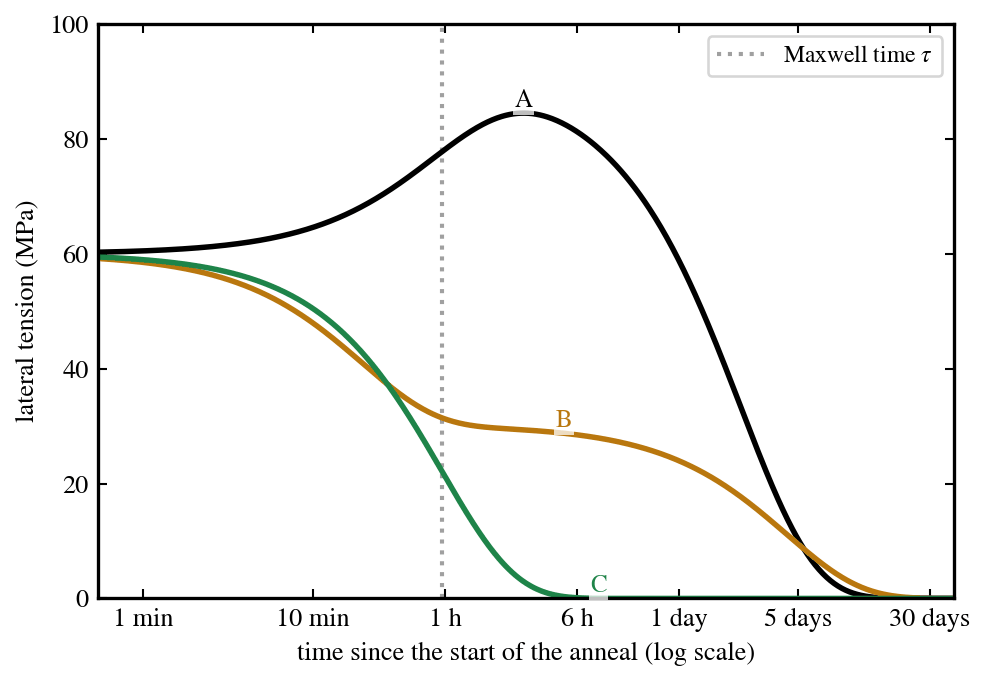

The curves show the lateral tension at the centre of the germanium-rich layers of an amorphous Si–Ge multilayer, with a 6 nm period, annealed at 700 K on a rigid substrate. They are solutions of linearized equations for a weak composition wave, with rough, illustrative material parameters. All three start from the same imposed stress wave, in step with the composition: tension in the germanium-rich layers, equal compression in the silicon-rich ones. C contains viscous flow alone, A adds the stress generated by unequal diffusion, and B also lets stress act back on diffusion.

**One equation, three terms.** Let $a$ be the amplitude of the composition wave in germanium volume fraction, $k$ its wavenumber and $\sigma$ the amplitude of the stress wave, which is the tension plotted. Germanium leaves its rich layer faster than silicon enters, so the layer loses volume. The stress gradient opposes the loss by drawing atoms in from the compressed neighbours. The net relative rate of volume loss is

$$k^2\left[(D_1-D_2)\,a-\tfrac23B\sigma\right],$$

where $D_1$ and $D_2$ are the intrinsic diffusivities of germanium and silicon, and $B$ is the volume mobility under a pressure gradient. The bracket vanishes at the *stall tension*

$$S=\frac{3(D_1-D_2)\,a}{2B}.$$

Because the substrate fixes the layer's width, volume loss becomes tension, while flow relaxes it with the Maxwell time $\tau$:

$$\dot\sigma=-\frac{\sigma}{\tau}+m\,(S-\sigma),\qquad m=Mk^2B. \tag{1}$$

Here $M$ is the elastic modulus of the clamped film for this conversion. Curve C keeps only $-\sigma/\tau$. Curve A adds $mS$, with $a$ decaying at Darken's rate. Curve B keeps everything, and its $a$ responds to the stress.

**Plateau rule.** Composition changes over days, so after the first few hours $\dot\sigma$ is negligible in B. In A it vanishes exactly at the summit. Setting $\dot\sigma=0$ gives

$$\sigma_A=m\tau S,\qquad \sigma_B=\frac{m\tau S}{1+m\tau}.$$

For equal $a$, eliminating $m\tau$ leaves

$$\frac1S=\frac1{\sigma_B}-\frac1{\sigma_A}. \tag{2}$$

Two tensions thus yield a third that no curve marks. Read A at its summit and B vertically below it. The composition amplitudes still differ by only a few percent there, and (2) gives $S\approx45$ MPa. The inputs $D_1-D_2=8.12\times10^{-6}$ nm²/s, $B=1.346\times10^{-5}$ nm²/(GPa s) and $a=0.05$ give

$$S=\frac{1.5\times8.12\times10^{-6}\times0.05}{1.346\times10^{-5}}\ \text{GPa}=45\ \text{MPa}.$$

**Crossing rule.** The left side of the figure tests $S$ without using a plateau. Subtract the equation for C from that for B and write $d=\sigma_B-\sigma_C$:

$$\dot d=-\frac d\tau+m\,(S-\sigma_B).$$

At the start $d=0$, so B drops below C only if the initial tension exceeds $S$. When B later comes back up through C, $d=0$ again with $\dot d\ge0$, which requires $\sigma_B\le S$. The common start and the first B–C crossing must therefore bracket the stall tension. Follow both curves from the left edge to that crossing: its height and the starting height do enclose 45 MPa.

The early order of the curves now has a meaning. B contains a source of tension that C lacks, yet it falls faster, because above $S$ the stress reverses the net volume flux. Atoms flow into the stretched layer and help viscosity to unload it.

**What the last crossing measures.** Far to the right, A and B meet again. Both now follow their slowly shrinking composition waves, and $S$ is proportional to $a$. Equal tensions then require

$$\frac{a_B}{a_A}=1+m\tau\approx\left.\frac{\sigma_A}{\sigma_B}\right|_{\text{summit of A}}\approx3.$$

At this crossing the two films carry the same stress, but the fully coupled one retains about three times the composition wave. The tension on B's low shelf, less than half of what A reaches, has been holding germanium back for days. The Maxwell time, marked by the dotted line, tells how fast an unsupported stress disappears. The product $m\tau$ tells how strongly a continually renewed stress resists mixing.